\subsection*{Response of the residual step of a dried adhesive film}

\paragraph{Setting and premises.}
A silicon wafer carries etched mesas of height $d = 20\,\mu\mathrm{m}$ that cover a fraction $\theta = 0.25$ of its area. It is spin-coated with an epoxy resist, which serves as a bonding adhesive and is modelled as a mixture of nonvolatile solids and a solvent. Heights are measured upward from the etched floor. The residual step $s$ is the height of the dry surface over a mesa minus its height over the floor. Three premises define the model.
\begin{enumerate}
\item When flow stops, the solids volume fraction has a uniform value $\phi$, with $0<\phi<1$, and the wet surface is a plane at height $H \ge d$. The wet thickness above the mesas, $w = H-d$, is called the overburden.
\item Afterwards the film shrinks vertically, with no lateral transport: each column keeps its solids and loses all its solvent. The mesas and the spaces between them are called wide when this premise holds at their centres, where $s$ is taken.
\item The volumes of solids and solvent add, drying leaves no pores, and the silicon is rigid.
\end{enumerate}
The reference coating has the assumed values $\phi = 0.6$ and $w = 8\,\mu\mathrm{m}$, so that $H = 28\,\mu\mathrm{m}$. Its residual step is denoted $s_0$. Since the parameters of the resist are assumed, the numerical results are those of the model.

\paragraph{Question.}
Predict the sign and size of $\Delta s = s-s_0$ when each of the following changes is made separately to the reference coating.
\begin{itemize}
\item[(a)] The overburden is doubled.
\item[(b)] Flow stops at a higher solids fraction, assumed to be 0.7, with the same $H$.
\item[(c)] The mesas are etched to a height of $25\,\mu\mathrm{m}$, with the same $H$.
\item[(d)] The dry film is cured and loses an assumed fraction $\varepsilon = 0.05$ of its volume, again by vertical shrinkage.
\item[(e)] Flow stops before the film is level, leaving the wet surface over the floor lower than that over the mesas by an assumed $s_{\mathrm w} = 4\,\mu\mathrm{m}$.
\item[(f)] The film is level at an assumed height of $15\,\mu\mathrm{m}$, so that the mesa tops are bare.
\item[(g)] A second coat with the same $\phi$ is applied under the same premises, and it neither dissolves nor swells the first.
\end{itemize}

\paragraph{Prediction by reasoning.}
Divide the wet film at the height of the mesa tops. The upper layer has the same thickness everywhere, so its shrinkage lowers the whole surface equally and creates no step. The lower layer, of thickness $d$, lies between the mesas and holds a volume $(1-\phi)d$ of solvent per unit floor area. The loss of this solvent is the step. As long as the upper layer stays uniform, a change can therefore be judged by its effect on the lower layer.

In (a) the added resist belongs to the upper layer, and the step is unchanged. In (b) the solvent fraction of the lower layer falls from 0.40 to 0.30, so the step falls by a quarter. In (c) the lower layer is thicker by a quarter and the mesas are still covered, so the step grows by a quarter.

In (d) the lower layer loses a fraction $\varepsilon$ of its solids as well as its solvent, and the step grows. Because $\phi>1/2$, this layer contains more solids than solvent, so the relative growth exceeds $\varepsilon$.

In (e) and (f) the film over the floor lacks part of the wet resist needed to bring it level with the surface at the mesas. The solvent in the missing part would have evaporated anyway, so the step grows by the missing solids: the fraction $\phi$ of the missing wet thickness.

In (g) the second coat meets a buried step $s_0$ in place of $d$. It multiplies that step by the same factor $1-\phi$ as the first coat did, so the step falls.

\paragraph{Calculation.}
Consider a column of wet thickness $u$ standing on a surface of height $b$. While it dries, its solids fraction $q$ and thickness $t$ keep the product $qt = \phi u$, which is its volume of solids per unit area. Drying ends at $q=1$, so the top of the column comes to rest at
\begin{equation}
z = b + ku ,
\label{eq:column}
\end{equation}
where the ratio $k$ of final to wet thickness equals $\phi$ for drying without cure. Let $u_{\mathrm m}$ and $u_{\mathrm f}$ be the wet thicknesses over a mesa ($b=d$) and over the floor ($b=0$). Subtracting the two heights gives
\begin{equation}
s = d - k\,(u_{\mathrm f}-u_{\mathrm m}) .
\label{eq:general}
\end{equation}
For a level film that covers the mesas, $u_{\mathrm m}=H-d$ and $u_{\mathrm f}=H$. The height $H$ cancels:
\begin{equation}
s = d\,(1-\phi), \qquad H \ge d .
\label{eq:step}
\end{equation}
The reference coating dries to a thickness of $4.8\,\mu\mathrm{m}$ over the mesas and $16.8\,\mu\mathrm{m}$ over the floor, and $s_0 = 8.0\,\mu\mathrm{m}$.

\emph{Changes (a) to (c).} Equation~\eqref{eq:step} has the partial derivatives
\begin{equation}
\frac{\partial s}{\partial H}=0, \qquad
\frac{\partial s}{\partial \phi}=-d, \qquad
\frac{\partial s}{\partial d}=1-\phi .
\label{eq:slopes}
\end{equation}
Since $s$ is linear in each variable separately, these slopes also give finite changes, provided $H\ge d$ is maintained. Doubling the overburden raises both dry surfaces by $\phi w = 4.8\,\mu\mathrm{m}$ and gives $\Delta s=0$. Change (b) gives $\Delta s=-d\,\Delta\phi$, and change (c) gives $\Delta s=(1-\phi)\,\Delta d$.

\emph{Change (d).} Cure multiplies every dry thickness by $1-\varepsilon$, so $k=\phi(1-\varepsilon)$ in Eq.~\eqref{eq:general}. Hence
\begin{equation}
\Delta s = \varepsilon\phi d, \qquad
\frac{\Delta s}{s_0}=\frac{\phi}{1-\phi}\,\varepsilon .
\label{eq:cure}
\end{equation}
The relative growth of the step is 1.5 times the relative loss of volume.

\emph{Changes (e) and (f).} A wet step $s_{\mathrm w}$ makes $u_{\mathrm f}-u_{\mathrm m}=d-s_{\mathrm w}$, and Eq.~\eqref{eq:general} becomes
\begin{equation}
s = d\,(1-\phi)+\phi s_{\mathrm w} .
\label{eq:wet}
\end{equation}
This runs from Eq.~\eqref{eq:step} for a level film to $s=d$ for a conformal film, which has $s_{\mathrm w}=d$. With bare mesa tops, $u_{\mathrm m}=0$ and $u_{\mathrm f}=H$, so
\begin{equation}
s = d-\phi H = d\,(1-\phi)+\phi\,(d-H), \qquad 0\le H\le d .
\label{eq:bare}
\end{equation}
Raising the wet level thus reduces the step with slope $-\phi$ until the mesas are covered, and leaves it constant thereafter.

The residual step $s$ of a level film is plotted against the wet level $H$ for the reference values $\phi = 0.6$ and $d = 20\,\mu\mathrm{m}$, for the higher solids fraction $\phi = 0.7$ of (b), and for the taller mesas $d = 25\,\mu\mathrm{m}$ of (c). Each curve falls along Eq.~\eqref{eq:bare} to a kink at $H=d$ and then stays at the value $d\,(1-\phi)$ of Eq.~\eqref{eq:step}. The reference coating and change (a) lie on the same plateau, at $8.0\,\mu\mathrm{m}$, whereas change (f) lies on the sloping part, at $11.0\,\mu\mathrm{m}$.

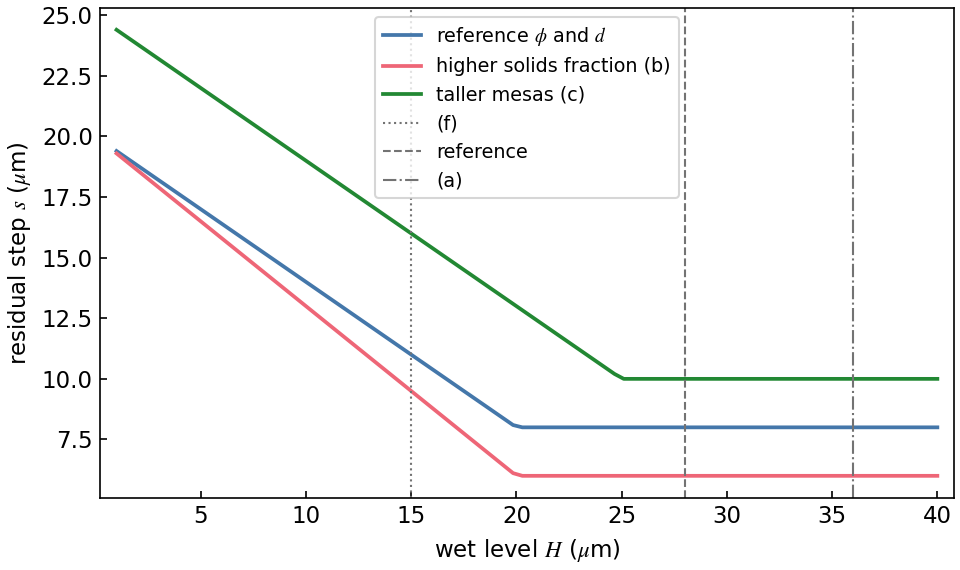

\emph{Change (g).} Each coat obeys Eq.~\eqref{eq:step} with the preceding surface step in place of $d$. After $n$ coats the step is
\begin{equation}
s^{(n)} = d\,(1-\phi)^n .
\label{eq:coats}
\end{equation}
Two coats leave $3.2\,\mu\mathrm{m}$, whereas the same amount of resist in a single coat leaves $s_0$, as in (a). To match the two coats, a single coat would have to stay level up to the solids fraction $\phi(2-\phi) = 0.84$. A step below a target $s_{\mathrm t}$ requires $n>\ln(s_{\mathrm t}/d)/\ln(1-\phi)$; for $s_{\mathrm t}=1\,\mu\mathrm{m}$ this means 4 coats.

The values from Eqs.~\eqref{eq:step} to \eqref{eq:coats} agree with the predictions:
\begin{center}
\begin{tabular}{lccc}
\hline
Change & $s$ ($\mu$m) & $\Delta s$ ($\mu$m) & $\Delta s/s_0$ (\%) \\
\hline
(a) doubled overburden & $8.0$ & $0$ & $0$ \\
(b) higher solids fraction & $6.0$ & $-2.0$ & $-25.0$ \\
(c) taller mesas & $10.0$ & $+2.0$ & $+25.0$ \\
(d) cure shrinkage & $8.6$ & $+0.6$ & $+7.5$ \\
(e) incomplete levelling & $10.4$ & $+2.4$ & $+30.0$ \\
(f) bare mesa tops & $11.0$ & $+3.0$ & $+37.5$ \\
(g) second coat & $3.2$ & $-4.8$ & $-60.0$ \\
\hline
\end{tabular}
\end{center}

\paragraph{Consequence for bonding.}
Let a flat, rigid carrier be pressed onto a single dried, uncured coat, and suppose that the adhesive now flows laterally at constant volume, with none leaving the wafer. Its volume per unit wafer area is $\phi\,[w+(1-\theta)d]$. A void-free bond with adhesive thickness $t_{\mathrm b}$ over the mesas contains the volume $t_{\mathrm b}+(1-\theta)d$ per unit area. Equating the two gives
\begin{equation}
t_{\mathrm b}=\phi w-(1-\theta)\,d\,(1-\phi) ,
\label{eq:bond}
\end{equation}
and $t_{\mathrm b}\ge 0$ requires
\begin{equation}
w \ge w_{\min}=(1-\theta)\,d\,\frac{1-\phi}{\phi} .
\label{eq:wmin}
\end{equation}
Here $w_{\min}=10.0\,\mu\mathrm{m}$. The reference coating falls short of this value and cannot fill the space under the carrier. The coating of change (a) has the same residual step, but it fills that space and leaves $t_{\mathrm b}=3.6\,\mu\mathrm{m}$ over the mesas.